\section*{Drift of buffered HF by ammonia evaporation}

\paragraph{The line under comment.}
A bath of HF and NH$_4$F loses $e$ moles of NH$_3$ per litre at constant volume. Its bifluoride content then changes at the rate
\begin{equation}
\frac{d[\mathrm{HF_2^-}]}{de}
=\frac{K_2\left([\mathrm{F^-}]-[\mathrm{HF}]\right)}
{1+K_2\left([\mathrm{F^-}]+[\mathrm{HF}]\right)} .
\label{eq:main}
\end{equation}
Bifluoride rises while free fluoride exceeds free HF, and falls while free HF exceeds free fluoride. The comments below supply the premises and the steps.

\paragraph{On the symbols.}
Write $x=[\mathrm{HF}]$, $y=[\mathrm{F^-}]$ and $z=[\mathrm{HF_2^-}]$ for the concentrations of the free species in mol/L. The constant $K_2$ belongs to the association
\begin{equation}
\mathrm{HF}+\mathrm{F^-}\rightleftharpoons\mathrm{HF_2^-},
\qquad z=K_2\,x\,y ,
\label{eq:K2}
\end{equation}
and has the unit L/mol. A subscript 0 marks the bath before any loss, at $e=0$.

\paragraph{On the premises.}
Four premises carry the derivation.
\begin{enumerate}
\item Volume and temperature are constant. Ammonia leaves the bath, fluorine does not, and neither is added. No wafer consumes fluoride.
\item All fluorine is present as HF, F$^-$ or HF$_2^-$, and equilibrium \eqref{eq:K2} holds at every $e$.
\item $K_2$ is a quotient of concentrations and stays constant during the drift.
\item Dissolved free NH$_3$, H$^+$ and OH$^-$ are omitted from the balances. A later comment shows what this omission replaces.
\end{enumerate}
The loss lies in the range $0\le e<[\mathrm{NH_4^+}]_0$, and the bath contains HF from the start.

\paragraph{On ``ammonia leaves, HF appears''.}
The bath holds its nitrogen as ammonium, but the vapour carries away a neutral molecule. The proton stays behind and is taken up by fluoride:
\begin{equation}
\begin{aligned}
\mathrm{NH_4^+}&\rightarrow\mathrm{NH_3(g)}+\mathrm{H^+},\\
\mathrm{H^+}+\mathrm{F^-}&\rightarrow\mathrm{HF},\\
\text{sum:}\quad \mathrm{NH_4^+}+\mathrm{F^-}&\rightarrow\mathrm{NH_3(g)}+\mathrm{HF}.
\end{aligned}
\label{eq:transfer}
\end{equation}
This sum is the transfer before bifluoride readjusts. It does not say that free HF rises by $e$ or that free F$^-$ falls by $e$, because equilibrium \eqref{eq:K2} redistributes both. The balances that follow keep the two effects apart.

\paragraph{On counting bifluoride once or twice.}
An HF$_2^-$ ion carries one negative charge but two fluorine atoms. It therefore enters the charge balance once and the fluorine balance twice:
\begin{equation}
A\equiv[\mathrm{NH_4^+}]=y+z,
\qquad
T=x+y+2z .
\label{eq:balances}
\end{equation}
Subtracting the first from the second gives the total of HF, free and bound in bifluoride:
\begin{equation}
H\equiv T-A=x+z .
\label{eq:H}
\end{equation}
Each mole of NH$_3$ lost removes one mole of ammonium, while $T$ stays fixed. Hence
\begin{equation}
A=A_0-e,\qquad H=H_0+e .
\label{eq:totals}
\end{equation}
It is these totals, and not the free concentrations, that change one for one with the loss.

\paragraph{On the differentiation.}
Equations \eqref{eq:balances}, \eqref{eq:H} and \eqref{eq:totals} give $y=A_0-e-z$ and $x=H_0+e-z$, so that
\begin{equation}
dy=-de-dz,\qquad dx=de-dz .
\label{eq:dxdy}
\end{equation}
The term $-dz$ appears in both, since forming one HF$_2^-$ uses one HF and one F$^-$. The differential of \eqref{eq:K2} at constant $K_2$ is
\begin{equation}
dz=K_2\,(y\,dx+x\,dy)
=K_2\,(y-x)\,de-K_2\,(x+y)\,dz .
\label{eq:dz}
\end{equation}
Collecting the terms in $dz$ on the left gives
\begin{equation}
\left[1+K_2(x+y)\right]dz=K_2\,(y-x)\,de .
\label{eq:collect}
\end{equation}
The bracket is positive and may be divided out. The quotient is \eqref{eq:main}.

\paragraph{On the origin of the two parts.}
The numerator is the response that would follow if $x$ and $y$ changed by $+de$ and $-de$. Added HF promotes bifluoride in proportion to the fluoride present, $K_2\,y\,de$. Removed fluoride suppresses it in proportion to the HF present, $K_2\,x\,de$. The denominator comes from the feedback term $-K_2(x+y)\,dz$ in \eqref{eq:dz}: bifluoride that forms consumes its own reactants.

\paragraph{On ``fluoride-rich''.}
The sign of \eqref{eq:main} is the sign of $y-x$. Since $z$ cancels in the difference of the totals,
\begin{equation}
y-x=A-H=A_0-H_0-2e .
\label{eq:sign}
\end{equation}
The direction of the drift can thus be read from the make-up of the bath, without solving the equilibrium. A bath with more NH$_4$F than HF, in moles, starts on the rising side. It reaches the turning point at
\begin{equation}
e^\ast=\tfrac12\,(A_0-H_0),
\label{eq:turn}
\end{equation}
where $x=y$. Beyond that loss, bifluoride falls.

\paragraph{On the free species.}
Inserting \eqref{eq:main} into \eqref{eq:dxdy} gives
\begin{equation}
\frac{dx}{de}=\frac{1+2K_2x}{1+K_2(x+y)},
\qquad
\frac{dy}{de}=-\frac{1+2K_2y}{1+K_2(x+y)} .
\label{eq:free}
\end{equation}
Free HF rises and free fluoride falls on both sides of the turning point, although bifluoride changes direction there. When $K_2y\gg1$ and $y\gg x$, the second rate tends to $-2$: one fluoride takes up the proton, and a second one binds the HF so formed.

\paragraph{On a finite loss.}
Equation \eqref{eq:main} is a local slope, and $x$ and $y$ move during the drift. For a finite $e$, insert $y=A-z$ and $x=H-z$ into \eqref{eq:K2} and divide by $K_2$:
\begin{equation}
z^2-Bz+AH=0,\qquad B=T+\frac1{K_2} .
\label{eq:quadratic}
\end{equation}
To choose the root, consider $f(z)=K_2(A-z)(H-z)-z$. It is positive at $z=0$ and negative at both $z=A$ and $z=H$. One root therefore lies between zero and the smaller total, and the other lies above the larger total, where a free concentration would be negative. The physical root is the smaller one:
\begin{equation}
z=\frac{B-S}{2},\qquad S=\sqrt{B^2-4AH} .
\label{eq:root}
\end{equation}
The square root is real because $B>A+H$ and $(A+H)^2\ge4AH$.

The slope follows again from this form. As $B$ is constant and $d(AH)/de=A-H$,
\begin{equation}
\frac{dz}{de}=\frac{A-H}{S},
\qquad S=B-2z=x+y+\frac1{K_2} .
\label{eq:second}
\end{equation}
Multiplying numerator and denominator by $K_2$ returns \eqref{eq:main}.

\paragraph{On the change between two states.}
Subtracting two values of \eqref{eq:root} gives $z(e)-z_0=(S_0-S)/2$. Multiply numerator and denominator by $S_0+S$ and use $AH-A_0H_0=e\,(A_0-H_0-e)$:
\begin{equation}
z(e)-z_0=\frac{2e\,(A_0-H_0-e)}{S_0+S(e)} .
\label{eq:finite}
\end{equation}
This form avoids the subtraction of two nearly equal concentrations when $e$ is small. It also shows that a bath past its turning point still holds more bifluoride than at the start, as long as $e<A_0-H_0$.

\paragraph{On using the initial slope.}
A second differentiation of \eqref{eq:second}, with $dS/de=-2(A-H)/S$, gives
\begin{equation}
\frac{d^2z}{de^2}
=-\frac{2\left[S^2-(A-H)^2\right]}{S^3}
=-\frac{2}{S^3}\left(\frac{2T}{K_2}+\frac1{K_2^2}\right)<0 .
\label{eq:curvature}
\end{equation}
The curve $z(e)$ bends downward throughout. The initial slope times $e$ is therefore an upper bound on the change in bifluoride for any $e>0$.

\paragraph{On the omitted ammonia and protons.}
Let $N=[\mathrm{NH_4^+}]+[\mathrm{NH_3}]$ be the total dissolved nitrogen, so that $dN=-de$. The full charge balance is
\begin{equation}
[\mathrm{NH_4^+}]+[\mathrm{H^+}]=y+z+[\mathrm{OH^-}] .
\label{eq:charge}
\end{equation}
With $\delta=[\mathrm{NH_3}]+[\mathrm{OH^-}]-[\mathrm{H^+}]$ it becomes $y+z=N-\delta$, and the fluorine balance gives $x+z=T-N+\delta$. The steps from \eqref{eq:dxdy} to \eqref{eq:collect} then run as before, with $de$ replaced by $de+d\delta$:
\begin{equation}
\frac{dz}{de}
=\frac{K_2\,(y-x)}{1+K_2\,(x+y)}
\left(1+\frac{d\delta}{de}\right).
\label{eq:delta}
\end{equation}
Omitting the three species sets the last factor to one. For the slope it is enough that $\delta$ stays constant; it need not vanish.

\paragraph{Numerical illustration: a $30\!:\!1$ buffered oxide etch over one shift.}
The ratio denotes volumes of NH$_4$F solution to HF solution. The model assumes stock concentrations of 12 mol/L NH$_4$F and 28 mol/L HF, additive volumes, $K_2=4$ L/mol, and an ammonia loss of $e=0.04$ mol/L over the shift. Mixing gives
\begin{equation}
\begin{aligned}
A_0&=\frac{30\times12}{30+1}\ \text{mol/L}
=11.6129\ \text{mol/L},\\
H_0&=\frac{1\times28}{30+1}\ \text{mol/L}
=0.9032\ \text{mol/L}.
\end{aligned}
\label{eq:makeup}
\end{equation}
Equation \eqref{eq:root}, with the totals before and after the loss, gives these concentrations in mol/L:
\begin{center}
\begin{tabular}{lcc}
 & start of shift & end of shift\\
\hline
HF, free & 0.0206 & 0.0216\\
F$^-$, free & 10.7302 & 10.6513\\
HF$_2^-$ & 0.8827 & 0.9216
\end{tabular}
\end{center}
The bath is fluoride-rich, and its initial slope from \eqref{eq:main} is
\begin{equation}
\left.\frac{dz}{de}\right|_0=0.9735 .
\label{eq:slopevalue}
\end{equation}
The slope predicts a bifluoride gain of 0.038941 mol/L, and the finite change \eqref{eq:finite} is 0.038934 mol/L. The first value lies above the second, as \eqref{eq:curvature} requires. The turning point \eqref{eq:turn} lies at $e^\ast=5.35$ mol/L, beyond the loss of the shift, so bifluoride rises throughout.

Bifluoride climbs to a maximum where the curves of free HF and free fluoride cross, at $e^\ast$, and falls beyond it. The figure shows the three concentrations from \eqref{eq:root} against the loss $e$, for the same initial bath and $K_2=4$ L/mol. The shift itself, with its loss of 0.04 mol/L, occupies only the left edge.

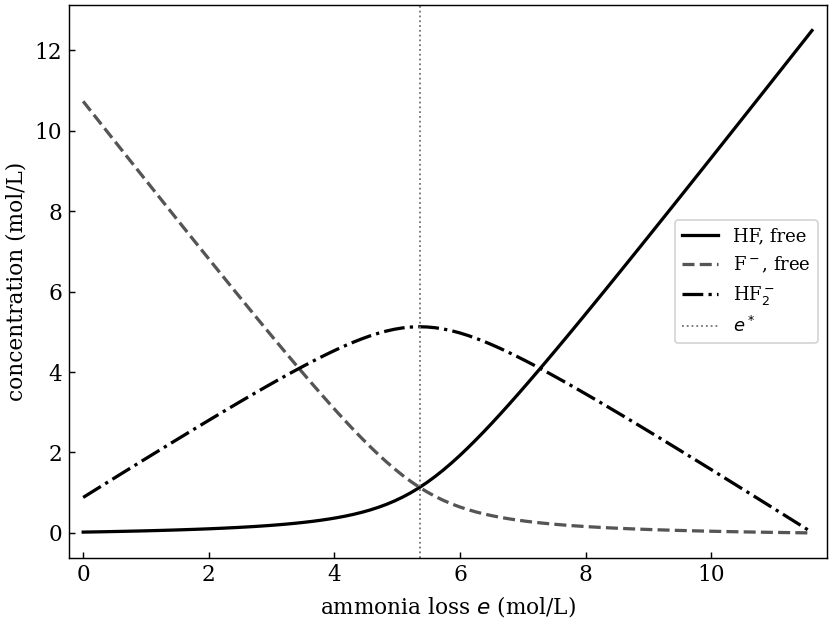

Of the HF generated by the loss, 97.3\,\% ends up bound in additional bifluoride. The remainder raises free HF by 5.18\,\% of its initial value, while bifluoride rises by 4.41\,\% of its own. In this model bath, one shift of ammonia loss thus increases both HF and HF$_2^-$ at the expense of free fluoride.